# Dwell time that minimises the duration of a power cycling test

## Problem and conventions

A die-attach joint is power cycled to failure. Each cycle consists of a heating ramp, a hot dwell, a cooling ramp and a cold dwell. The two ramps together take a fixed time $r>0$ and the two dwells together take a time $t\ge 0$, so the period is $r+t$. The inelastic shear strain range of the joint per cycle is taken to be

$$g(t)=g_0+g_1\left(1-e^{-t/s}\right). \tag{1}$$

Here $g_0$ is the strain range produced by the ramps alone, $g_1$ is the creep strain that an unlimited dwell would add, and $s$ is the time constant of that addition, referred to the total dwell. The number of cycles to failure follows a power law of Coffin–Manson form, $N=Cg^{-q}$. The constants $g_0$, $g_1$, $s$, $q$ and $C$ are positive and independent of $t$. The duration of the test is

$$D(t)=N(t)\,(r+t)=C\,g(t)^{-q}\,(r+t). \tag{2}$$

Show by two methods that, if

$$q\,r\,g_1>s\,g_0, \tag{3}$$

the duration has a single minimum, at the one positive root $t_m$ of

$$q\,(r+t)=s\left[\frac{g_0+g_1}{g_1}\,e^{t/s}-1\right]. \tag{4}$$

State what each method assumes, and evaluate the result for a model joint.

"A single minimum" means that $D$ falls strictly on $0\le t\le t_m$ and rises strictly on $t\ge t_m$. A prime denotes the derivative of a function with respect to its own argument. The abbreviations are

$$g_\infty=g_0+g_1,\qquad b=\frac{g_\infty}{g_1}>1,\qquad x=\frac{t}{s},\qquad \rho=\frac{r}{s},$$

together with $D_0=D(0)$ and $D_m=D(t_m)$. In this notation $g=g_1(b-e^{-x})$, and $g_0\le g<g_\infty$ for every dwell.

## First derivation: the sign of the logarithmic derivative

The method is to reduce the sign of $D'$ to the sign of a convex function and to count the zeros of that function.

**Step 1. Differentiate.** Since $D>0$, the derivative $D'$ has the sign of $D'/D$. From (2), $\ln D=\ln C-q\ln g+\ln(r+t)$, so

$$\frac{D'}{D}=\frac{1}{r+t}-q\,\frac{g'}{g}.$$

The first term is the relative rate at which added dwell lengthens the cycle. The second is the relative rate at which it lowers the number of cycles. Equation (1) gives $g'=(g_1/s)\,e^{-x}$, and therefore

$$\frac{g}{g'}=s\,(b\,e^{x}-1).$$

Putting the two terms over a common denominator gives

$$\frac{D'}{D}=\frac{h(x)}{(r+t)\,(b\,e^{x}-1)},\qquad h(x)=b\,e^{x}-1-q\,(\rho+x). \tag{5}$$

The denominator is positive because $b>1$ and $x\ge0$. Hence $D'$ has the sign of $h$.

**Step 2. Show that a zero exists.** At zero dwell,

$$h(0)=b-1-q\rho=\frac{s\,g_0-q\,r\,g_1}{s\,g_1}.$$

Condition (3) is thus equivalent to $h(0)<0$: the first increment of dwell shortens the test. For large $x$ the exponential outgrows the linear term and $h\to+\infty$. By the intermediate value theorem the continuous function $h$ has a zero $x_m>0$.

**Step 3. Show that there is no other zero.** The second derivative $h''=b\,e^{x}$ is positive, so $h$ is strictly convex and lies below each of its chords. For $0<x<x_m$, the chord from $0$ to $x_m$ gives

$$h(x)<\left(1-\frac{x}{x_m}\right)h(0)<0 .$$

For $x>x_m$, the chord from $0$ to $x$, evaluated at $x_m$, gives

$$0=h(x_m)<\left(1-\frac{x_m}{x}\right)h(0)+\frac{x_m}{x}\,h(x).$$

The first term on the right is negative, so $h(x)$ must be positive. Thus $h$ is negative before $x_m$ and positive after it. By (5), $D$ falls strictly up to $t_m=s\,x_m$ and rises strictly beyond it.

**Step 4. Write out the condition.** Multiplying $h(x_m)=0$ by $s$ and restoring $b=(g_0+g_1)/g_1$ gives

$$q\,(r+t_m)=s\left[\frac{g_0+g_1}{g_1}\,e^{t_m/s}-1\right],$$

which is (4). This completes the first proof.

**Step 5. Solve for the dwell.** Put $y=x_m+\rho+1/q$. The condition $h(x_m)=0$ becomes $b\,e^{x_m}=q\,y$, or

$$y\,e^{-y}=\frac{b}{q}\,e^{-\rho-1/q}.$$

The slope of a strictly convex function at the right end of a chord exceeds the slope of the chord, so $h'(x_m)>-h(0)/x_m>0$. Since $h'(x_m)=b\,e^{x_m}-q=q\,(y-1)$, it follows that $y>1$. The Lambert function is defined by $We^{W}=z$, and its real branch with $W\le-1$ is written $W_{-1}$. The value $-y$ lies on this branch, so

$$t_m=-r-\frac{s}{q}-s\,W_{-1}\!\left(-\frac{b}{q}\,e^{-\rho-1/q}\right). \tag{6}$$

The constant $C$ does not appear, and the two strains enter through their ratio. Implicit differentiation of $h(x_m)=0$ with respect to $\rho$ gives

$$\frac{dt_m}{dr}=\frac{q}{b\,e^{x_m}-q}>0, \tag{7}$$

so slower ramps call for a longer dwell when $g_0$, $g_1$, $s$ and $q$ are held fixed.

## Second derivation: the shortest deadline that can be met

This method does not differentiate $D$ and does not use $h$. It fixes a deadline, finds the set of dwells for which the joint fails by that deadline, and then tightens the deadline until the set shrinks to a point.

**Step 1. Turn the deadline into a comparison with a straight line.** Define the fraction of life used in one cycle,

$$f(t)=\frac{1}{N(t)}=\frac{g(t)^q}{C}.$$

Then $D=(r+t)/f$. For a deadline $L>0$, the statement $D(t)\le L$ is equivalent to

$$\Phi_L(t)\equiv f(t)-\frac{r+t}{L}\ge 0, \tag{8}$$

and $\Phi_L(t)=0$ is equivalent to $D(t)=L$. Let $S_L$ be the set of dwells $t\ge0$ that satisfy (8). It is the set on which the curve $f$ lies on or above the straight line of slope $1/L$ through the point $(-r,0)$. Tightening the deadline turns this line upward about that point and leaves the curve unchanged.

**Step 2. Find the shape of the curve.** Differentiating $f$ twice, and using $g=g_\infty-g_1e^{-t/s}$ in the second derivative, gives

$$f'=\frac{q\,g_1}{C\,s}\,g^{\,q-1}e^{-t/s},\qquad 
f''=\frac{q\,g_1}{C\,s^2}\,g^{\,q-2}e^{-t/s}\left(q\,g_1e^{-t/s}-g_\infty\right). \tag{9}$$

The bracket in $f''$ decreases strictly with $t$ and is negative at long dwell. With

$$t_i=\max\left[\,0,\;s\ln(q/b)\,\right],$$

the slope $f'$ therefore rises strictly up to $t_i$ and falls strictly after it. For $q\le b$ the rising part is absent. Since $g$ stays between two positive bounds, $f'$ tends to zero as $t\to\infty$.

The slope $\Phi_L'=f'-1/L$ is the same function shifted downward, with the limit $-1/L$. It is positive on a single bounded interval or nowhere. Consequently $\Phi_L$ consists of at most three strictly monotonic stretches, in this order: an initial fall, a rise to a peak, and a final fall to $-\infty$.

**Step 3. Classify the sets.** From (9) and $f(0)=g_0^{\,q}/C=r/D_0$,

$$f'(0)-\frac{1}{D_0}=\frac{g_0^{\,q-1}}{C\,s\,r}\,\left(q\,r\,g_1-s\,g_0\right),$$

which is positive by (3). The starting value of $\Phi_L$ is $\Phi_L(0)=r\,(1/D_0-1/L)$. There are two cases.

- **Deadline $L\ge D_0$.** Here $\Phi_L(0)\ge0$ and $\Phi_L'(0)\ge f'(0)-1/D_0>0$, so there is no initial fall. The function rises to a positive peak and then falls through zero once. The set $S_L$ is a closed interval that begins at $t=0$.
- **Deadline $L<D_0$.** Here $\Phi_L(0)<0$, and an initial fall keeps the function negative. If there is no rise, or if the peak is negative, $S_L$ is empty. If the peak has height zero, $S_L$ is one point. If the peak is positive, $S_L$ is a closed interval around it.

In both cases $S_L$ is empty, a point or a bounded closed interval, and $\Phi_L$ has at most two zeros.

**Step 4. Tighten the deadline.** Because $g<g_\infty$, every dwell gives $D>C\,r\,g_\infty^{-q}$, and no deadline at or below this bound can be met. The deadlines that can be met thus have a positive greatest lower bound $L_m$.

For $L>L_m$ the sets $S_L$ are non-empty, closed, bounded and nested. By Cantor's intersection theorem they have a common point. At such a point $D\le L$ for every $L>L_m$, so $D\le L_m$, and $S_{L_m}$ is not empty.

By the first case of Step 3, $\Phi_{D_0}$ has a positive peak, at which $D<D_0$. Hence $L_m<D_0$, and $L_m$ belongs to the second case. The function $\Phi_{L_m}$ cannot be positive anywhere, since that dwell would give $D<L_m$. Its peak therefore has height zero, and $S_{L_m}$ is a single point $t_m>0$. At this interior peak both the value and the slope vanish:

$$f(t_m)=\frac{r+t_m}{L_m},\qquad f'(t_m)=\frac{1}{L_m}. \tag{10}$$

The line of the shortest deadline is thus tangent to the curve.

**Step 5. Eliminate the deadline.** The two equations (10) give $f(t_m)=(r+t_m)\,f'(t_m)$. Inserting (9) and cancelling $g^{\,q-1}/C$ leaves

$$g_\infty-g_1e^{-t_m/s}=q\,(r+t_m)\,\frac{g_1}{s}\,e^{-t_m/s}.$$

Multiplication by $(s/g_1)\,e^{t_m/s}$ turns this into (4). The second equation of (10) also gives the shortest duration:

$$D_m=L_m=\frac{1}{f'(t_m)}=\frac{C\,s}{q\,g_1}\,g(t_m)^{1-q}\,e^{t_m/s}. \tag{11}$$

**Step 6. Show that the minimum and the root are single.** Take $t_m\le t_1<t_2$ and choose the deadline $L=D(t_2)$. The interval $S_L$ contains $t_m$ and $t_2$, so it contains $t_1$, and $D(t_1)\le D(t_2)$. Thus $D$ does not decrease beyond $t_m$. Equality would then make $D$ constant between $t_1$ and $t_2$ and give $\Phi_L$ more than two zeros, so the rise is strict. The same argument with $t_2<t_1\le t_m$ shows that $D$ falls strictly before $t_m$.

Finally, let $t\ge0$ be any root of (4), and put $L=D(t)$. Reversing Step 5 shows that $\Phi_L$ has zero value and zero slope there. In the classification of Step 3, such a point is a peak of height zero. No dwell then gives a duration below $L$, so $L=L_m$ and $t=t_m$. This completes the second proof.

## What each route assumes

### Premises common to both

1. All cycles of a test are identical, the failure criterion is the same for every dwell, and $N$ is treated as a continuous quantity. The duration is then the product (2).
2. The ramp time and the two dwell temperatures of the joint are held fixed as $t$ is varied, and the dwell is divided between the hot and cold parts in a fixed proportion. Under these conditions $g_0$, $g_1$, $s$, $q$ and $C$ are taken as constants.
3. The dwell affects the life through the strain range (1) and through no other variable.
4. Every dwell $t\ge0$ is admissible, and inequality (3) holds.

### The first route

This route uses the power law to write the sign of $D'$ as the sign of $g/g'-q\,(r+t)$. It needs $g$ and $g'$ to be positive. It also needs this difference to be strictly convex, negative at $t=0$ and positive at some longer dwell. The exponential law (1) supplies these properties through $g/g'=s\,(b\,e^{x}-1)$, together with (3). Any other strain law with the same properties gives a single minimum, located by $g/g'=q\,(r+t)$. The curvature of $f$ plays no part.

### The second route

This route works with the life $N(t)$ as a whole, through $f=1/N$. It needs $f$ to be positive and bounded, with a continuous slope that falls strictly to zero after at most one initial stretch of strict rise. It also needs $f'(0)>f(0)/r$. Equation (1) and the power law serve to verify these properties and to turn (10) into (4). Any other life law with the same properties gives a single minimum, located by $f=(r+t)\,f'$.

The curve $f$ need not be concave throughout, since Step 2 allows a convex start when $q>b$. No rule for adding the damage of unlike cycles is required, because $f$ is defined as $1/N$ for identical cycles.

### The role of the inequality

In the first route, (3) makes $h$ start below zero. In the second, it removes the initial fall of $\Phi_L$ for $L\ge D_0$. If (3) is reversed, then $h(0)>0$, and (5) decides the outcome.

For $q\le b$, the slope $h'=b\,e^x-q$ is positive for $x>0$. Then $h$ stays positive, and the shortest test has zero dwell.

For $q>b$, the function $h$ is least at $x=\ln(q/b)$, where its value is $q-1-q\rho-q\ln(q/b)$. If this value is not negative, $D$ again rises from $t=0$. If it is negative, which together with $h(0)>0$ means

$$1-\frac{1}{q}-\ln\frac{q}{b}<\frac{r}{s}<\frac{b-1}{q}, \tag{12}$$

then $h$ has two positive zeros. The smaller is a local maximum of $D$ and the larger is a local minimum, whose duration must be compared with $D_0$. Inequality (3) is therefore sufficient for an interior local minimum, but it is not necessary for one.

## Evaluation for a model joint

Take a model die-attach joint with the assumed parameters $g_0$ = 0.004, $g_1$ = 0.006, $s$ = 10 s, $q$ = 2 and $C$ = 0.5. The total ramp time is given as $r$ = 30 s. All results below belong to this model.

Condition (3) holds, since $q\,r\,g_1$ = 0.360 s exceeds $s\,g_0$ = 0.0400 s. The ratio $b$ = 1.67 is smaller than $q$, so the curve $f$ has a convex start, which ends at $t_i$ = 1.82 s.

**By the first route.** The positive zero of $h$ is $x_m$ = 1.862, which gives $t_m$ = 18.6 s. Equation (2) then gives $D_m$ = 2.96 × 10⁵ s. By (7), the best dwell changes with the ramp time at the rate $dt_m/dr$ = 0.229.

**By the second route.** Put $v=e^{-x}$ and $\ell=L\,g_1^2/(Cs)$. For $q=2$, equation (8) becomes

$$\Phi_L=\frac{g_1^2}{C}\left[(b-v)^2-\frac{\rho-\ln v}{\ell}\right].$$

Its slope vanishes where $2v\,(b-v)=1/\ell$. The peak is the later of the two stationary points, so it has the smaller $v$:

$$v=\frac{1}{2}\left(b-\sqrt{b^2-\frac{2}{\ell}}\right).$$

The peak has height zero when $\ell\,(b-v)^2=\rho-\ln v$. The solution is $\ell$ = 2.129, with $v$ = 0.1554. Hence $L_m$ = 2.96 × 10⁵ s and $t_m=-s\ln v$ = 18.6 s, in agreement with the first route.

Equations (1) and (2) give the following values at the best dwell and on either side of it.

| Dwell $t$ (s) | Strain range $g$ | Cycles $N$ | Duration $D$ (s) | $D/D_m$ |
|---|---|---|---|---|
| 0 | 0.004 | 31250 | 9.38 × 10⁵ | 3.17 |
| 5 | 0.00636 | 1.24 × 10⁴ | 4.33 × 10⁵ | 1.46 |
| 18.6 | 0.00907 | 6080 | 2.96 × 10⁵ | 1 |
| 40 | 0.00989 | 5110 | 3.58 × 10⁵ | 1.21 |
| 120 | 0.0100 | 5000 | 7.50 × 10⁵ | 2.54 |

The number of cycles decreases down the table, while the duration passes through its minimum at $t_m$. With the other parameters unchanged, (3) holds for ramp times above 3.33 s. By (12), ramp times between 3.18 s and 3.33 s give a local maximum followed by a local minimum, and for ramp times below this range the test is shortest with no dwell.

The minimum of the duration becomes shallower and moves to shorter dwell as the ramps are made faster, and for the fastest ramps shown, with $r$ below 3.18 s, $D$ rises from $t=0$. The curves are (2) plotted against the dwell for four ramp times, with $g_0$, $g_1$, $s$, $q$ and $C$ held at the values of the model joint. The vertical line marks $t_m$ = 18.6 s for $r$ = 30 s, where the test is shorter than with no dwell by a factor of 3.17.

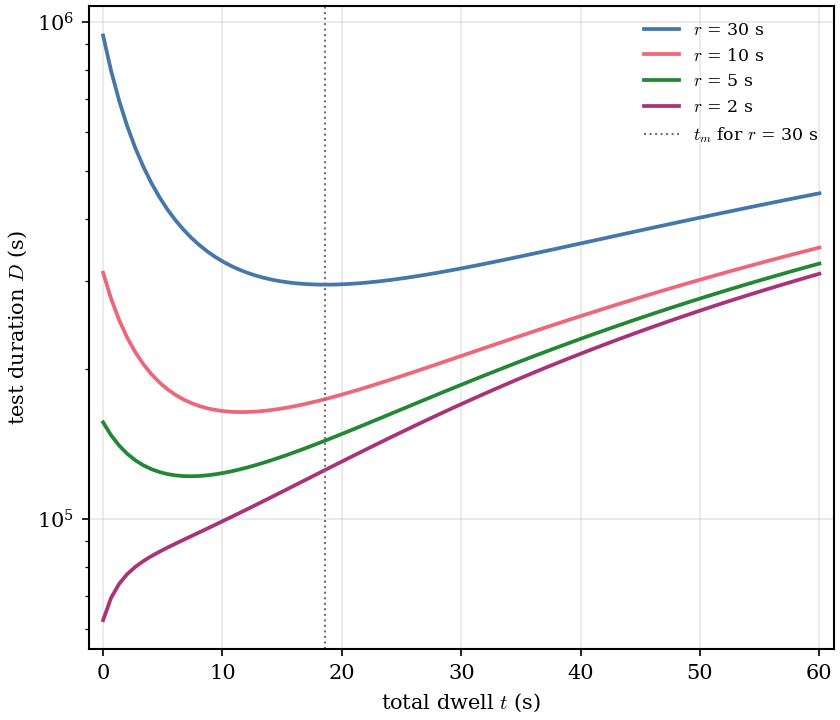

